\paragraph{Premises and signs.}
Growth is along $z$, and $\mathbf k=-i\nabla$. All functions of position depend on $z$, so $k_x$ and $k_y$ commute with them, while $k_z$ does not. Energies are electron energies until holes are announced. The basis is $X,Y,Z$ at the zone centre of an inversion-symmetric crystal. The momentum matrix elements are common to both materials, the remote levels $E_r(z)$ change from layer to layer, and spin-orbit coupling in the remote states is neglected. $J=3/2$ denotes the heavy- and light-hole quartet; the split-off band is dropped after projection.

\paragraph{Where the operator order comes from.}
A remote envelope $F_r$ is driven by the valence envelopes through $(\hbar/m_0)\,\mathbf p\cdot\mathbf k$. With its own kinetic energy neglected and the energy set to the reference $E_0$,
\begin{equation}
F_r=\frac{1}{E_0-E_r(z)}\,\frac{\hbar}{m_0}\sum_{b,j}\langle r|p_j|b\rangle\,k_jF_b .
\end{equation}
Putting this back into the equation for $F_X$ places one wave-number operator on each side of the denominator. For the $XZ$ element there are two possibilities:
\begin{equation}
H^{\rm F}_{XZ}=k_xN_+k_z+k_zN_-k_x ,
\label{foreman}
\end{equation}
\begin{equation}
N_+=\frac{\hbar^2}{m_0^2}\sum_r\frac{\langle X|p_x|r\rangle\langle r|p_z|Z\rangle}{E_0-E_r},\qquad
N_-=\frac{\hbar^2}{m_0^2}\sum_r\frac{\langle X|p_z|r\rangle\langle r|p_x|Z\rangle}{E_0-E_r}.
\end{equation}
Both are real for real basis functions. In a uniform crystal without a magnetic field the sum $N=N_++N_-$ is all that enters. The symmetrised model keeps this sum and writes
\begin{equation}
H^{\rm sym}_{XZ}=\tfrac12\left(k_xNk_z+k_zNk_x\right).
\end{equation}

\paragraph{The subtraction, with no step skipped.}
Take $k_x$ out and collect $N_+$ and $N_-$ separately:
\begin{equation}
H^{\rm F}_{XZ}-H^{\rm sym}_{XZ}
=\frac{k_x}{2}\left(N_+k_z-k_zN_+-N_-k_z+k_zN_-\right)
=\frac{k_x}{2}\,[N_+-N_-,\,k_z].
\end{equation}
Acting on an envelope, $[D,k_z]F=-iDF'+i(DF)'=iD'F$. Hence
\begin{equation}
H^{\rm F}_{XZ}-H^{\rm sym}_{XZ}=\frac{i}{2}\,k_x\,\frac{d(N_+-N_-)}{dz}.
\label{diff}
\end{equation}
The derivatives of the envelope have cancelled. What remains multiplies $F$ and vanishes inside each uniform layer; at an abrupt interface it is a delta function. The $YZ$ element follows by replacing $k_x$ with $k_y$. The $XY$ element does not differ, since $k_x$ and $k_y$ both commute with $N_\pm$.

\paragraph{Why $\kappa$ appears without any magnetic field.}
The difference $N_+-N_-$ can be read off from a uniform crystal in a field $B$ along $z$. For electron charge $-e$, $\mathbf k=-i\nabla+e\mathbf A/\hbar$ and $[k_x,k_y]=-ieB/\hbar$. The antisymmetric part of $k_xN_+k_y+k_yN_-k_x$ is $\frac12(N_+-N_-)[k_x,k_y]$. With $(L_j)_{kl}=-i\epsilon_{jkl}$, so that $(L_z)_{XY}=-i$, and $\mu_B=e\hbar/2m_0$, this is the $XY$ element of an orbital Zeeman term. Adding the free spin with $g=2$ gives
\begin{equation}
H_B=\mu_BB\left[\frac{m_0}{\hbar^2}(N_+-N_-)L_z+2S_z\right].
\end{equation}
Within $J=3/2$, $\mathbf L\to\frac23\mathbf J$ and $\mathbf S\to\frac13\mathbf J$. Luttinger's parameter is defined, for electron energies, by $H_B=-2\kappa\mu_BBJ_z$. Comparison yields
\begin{equation}
N_+-N_-=-\frac{\hbar^2}{m_0}(3\kappa+1).
\end{equation}
The constant 1 drops out on differentiation, and (\ref{diff}) becomes
\begin{equation}
H^{\rm F}_{XZ}-H^{\rm sym}_{XZ}=-\frac{3i\hbar^2}{2m_0}\,k_x\,\frac{d\kappa}{dz}.
\label{kappa}
\end{equation}

\paragraph{The vector form and its sign.}
Since $(L_y)_{XZ}=i$ and $(L_x)_{YZ}=-i$, the whole difference matrix is $-\frac12(N_+-N_-)'(L_xk_y-L_yk_x)$. Projection onto $J=3/2$ gives
\begin{equation}
\delta H=\frac{\hbar^2}{m_0}\,\frac{d\kappa}{dz}\,(\mathbf J\times\mathbf k)_z,\qquad
(\mathbf J\times\mathbf k)_z=J_xk_y-J_yk_x .
\label{jk}
\end{equation}
For hole energies the overall sign is reversed.

\paragraph{Which spins split at first order.}
$J_x$ and $J_y$ change $J_z$ by one unit. They do not connect $+3/2$ with $-3/2$, so $\delta H$ gives a heavy-hole doublet no first-order splitting. Between $\pm1/2$ the block of $(\mathbf J\times\mathbf k)_z$ has eigenvalues $\pm k_\parallel$, with $k_\parallel$ the in-plane wave number. A light-hole doublet with normalised envelope $\phi(z)$ therefore splits by
\begin{equation}
\Delta E=\frac{2\hbar^2k_\parallel}{m_0}\left|\int\frac{d\kappa}{dz}\,|\phi|^2\,dz\right|.
\end{equation}
In a mirror-symmetric well $d\kappa/dz$ is odd and $|\phi|^2$ is even, so the integral vanishes. In an asymmetric well the interface contributions need not cancel.

\paragraph{Why the heavy-hole mass moves even in a symmetric well.}
Let $\mathbf k_\parallel$ point along $x$, and let $N=-3\hbar^2\gamma_3/m_0$ be uniform. The matrix with unit $XZ$ and $ZX$ entries is $-(L_xL_z+L_zL_x)$, which projects to $-\frac13(J_xJ_z+J_zJ_x)$. Together with (\ref{jk}), the coupling of $+3/2$ to $+1/2$ is
\begin{equation}
T=\frac{\sqrt3\,\hbar^2k_x}{m_0}\left(\gamma_3k_z+\frac i2\frac{d\kappa}{dz}\right).
\end{equation}
The symmetrised model has the first term alone. From here on energies are hole energies. Let $f$ be the real, normalised ground heavy-hole envelope with energy $E_1$ at $k_x=0$, and let $H_L$ be the light-hole Hamiltonian there. Integration by parts moves the derivative onto $f$, and second-order perturbation theory lowers the energy by
\begin{equation}
\frac{3\hbar^4k_x^2}{m_0^2}\,\langle w|(H_L-E_1)^{-1}|w\rangle,\qquad
w=\gamma_3f'+\tfrac12\kappa'f .
\label{second}
\end{equation}
Coupling of $+3/2$ to $-1/2$ starts at $k_x^2$ and does not affect the energy at order $k_x^2$. With $E=E_1+\hbar^2k_x^2/2m^*$, the inverse mass $m_0/m^*$ changes by $-6\hbar^2/m_0$ times the change of the matrix element in (\ref{second}).

\paragraph{A square well in closed form.}
The well occupies $|z|<a$. The Luttinger parameters $\gamma_1,\gamma_2,\gamma_3$ are uniform, and $\kappa$ is larger by $\Delta\kappa$ in the well than in the barriers. The inverse masses along $z$, in units of $1/m_0$, are $v=\gamma_1-2\gamma_2$ for heavy and $u=\gamma_1+2\gamma_2$ for light holes. The heavy-hole edge is 0 in the well, the light-hole edge there is $U_L$, and both edges equal $U_b$ in the barriers, with $E_1<U_L<U_b$. Define
\begin{equation}
q^2=\frac{2m_0E_1}{\hbar^2v},\quad
\eta^2=\frac{2m_0(U_b-E_1)}{\hbar^2v},\quad
p^2=\frac{2m_0(U_L-E_1)}{\hbar^2u},\quad
\lambda^2=\frac{2m_0(U_b-E_1)}{\hbar^2u}.
\end{equation}
The ground state is $\cos qz$ inside and decays as $e^{-\eta|z|}$ outside. Matching gives $q\tan qa=\eta$ with $0<qa<\pi/2$, and normalisation gives
\begin{equation}
f(a)^2=\frac{q^2}{(q^2+\eta^2)(a+1/\eta)} .
\end{equation}
Here $\kappa'=\Delta\kappa\,[\delta(z+a)-\delta(z-a)]$. Let $g$ solve $(H_L-E_1)g=\delta(z+a)-\delta(z-a)$. It is odd, equal to $-g_a\sinh pz/\sinh pa$ inside and to $-g_ae^{-\lambda(z-a)}$ for $z>a$. The slope jump at $z=a$ fixes
\begin{equation}
g_a=\frac{2m_0}{\hbar^2u\Lambda},\qquad \Lambda=\lambda+p\coth pa .
\end{equation}
The operator $(H_L-E_1)^{-1}$ is symmetric, so the matrix element grows by
\begin{equation}
\gamma_3\Delta\kappa f(a)\int gf'\,dz+\tfrac12(\Delta\kappa)^2f(a)^2g_a .
\end{equation}
Direct integration, using $q\tan qa=\eta$, gives
\begin{equation}
\int gf'\,dz=2g_af(a)\,b,\qquad
b=\frac{p\eta\coth pa-q^2}{p^2+q^2}+\frac{\eta}{\lambda+\eta}.
\end{equation}
Multiplication by $-6\hbar^2/m_0$ yields
\begin{equation}
\left(\frac{m_0}{m^*}\right)_{\rm F}-\left(\frac{m_0}{m^*}\right)_{\rm sym}
=-\frac{6f(a)^2\Delta\kappa}{u\Lambda}\left(4\gamma_3b+\Delta\kappa\right).
\label{mass}
\end{equation}
Inside the well and in the barriers $g$ and $f'$ have the same sign, so $b>0$. For $\Delta\kappa>0$ the Foreman model thus has the smaller inverse mass.

\paragraph{Numbers for a Ge/Si$_{1-y}$Ge$_y$ hole well.}
Take $y=0.8$ and a well width $2a=10$ nm. The following are assumed parameters of a model well: $\gamma_1=13$, $\gamma_2=4.5$ and $\gamma_3=5.5$ throughout; $\kappa=3.4$ in the well and $2.6$ in the barriers; $U_L=50$ meV and $U_b=120$ meV. The matching condition gives $E_1=9.96$ meV, below $U_L$ as required. Then $f(a)^2=0.0134$ nm$^{-1}$, $\Lambda=0.636$ nm$^{-1}$ and $b=2.18$. Equation (\ref{mass}) gives
\begin{equation}
\left(\frac{m_0}{m^*}\right)_{\rm F}-\left(\frac{m_0}{m^*}\right)_{\rm sym}=-0.225.
\end{equation}
For comparison, the symmetrised inverse mass is $\gamma_1+\gamma_2$ minus $6\hbar^2/m_0$ times the matrix element in (\ref{second}) with $w=\gamma_3f'$. Evaluated in the first 80 odd sine functions of the box $|z|<5a$, it is $12.9$. The interface term therefore lowers the inverse mass of this model well by $1.7$\%. At $k_x=0.1$ nm$^{-1}$ the corresponding shift of the quadratic hole energy is $-0.0857$ meV.

How does the correction to the inverse mass depend on the well width and on the step in $\kappa$? The plot shows equation (\ref{mass}) against $2a$ for three values of $\Delta\kappa$, with $\gamma_1=13$, $\gamma_2=4.5$, $\gamma_3=5.5$, $U_L=50$ meV, $U_b=120$ meV and $\kappa=3.4$ in the well held fixed. The correction is negative throughout, and its magnitude falls as the well widens and rises with $\Delta\kappa$.

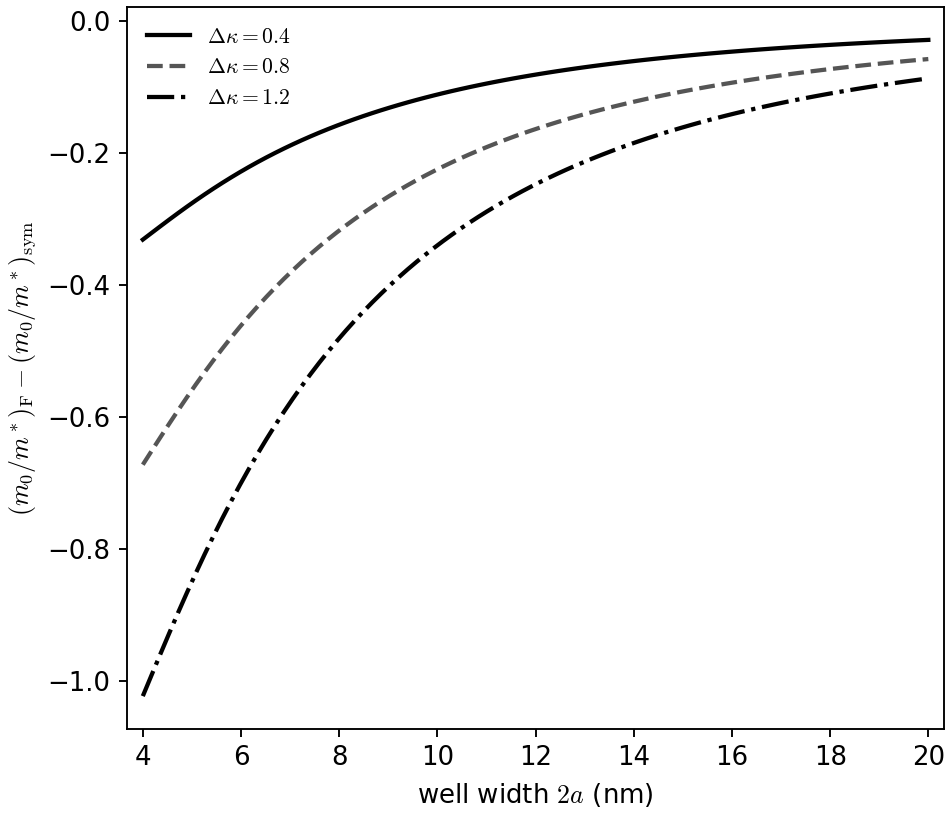

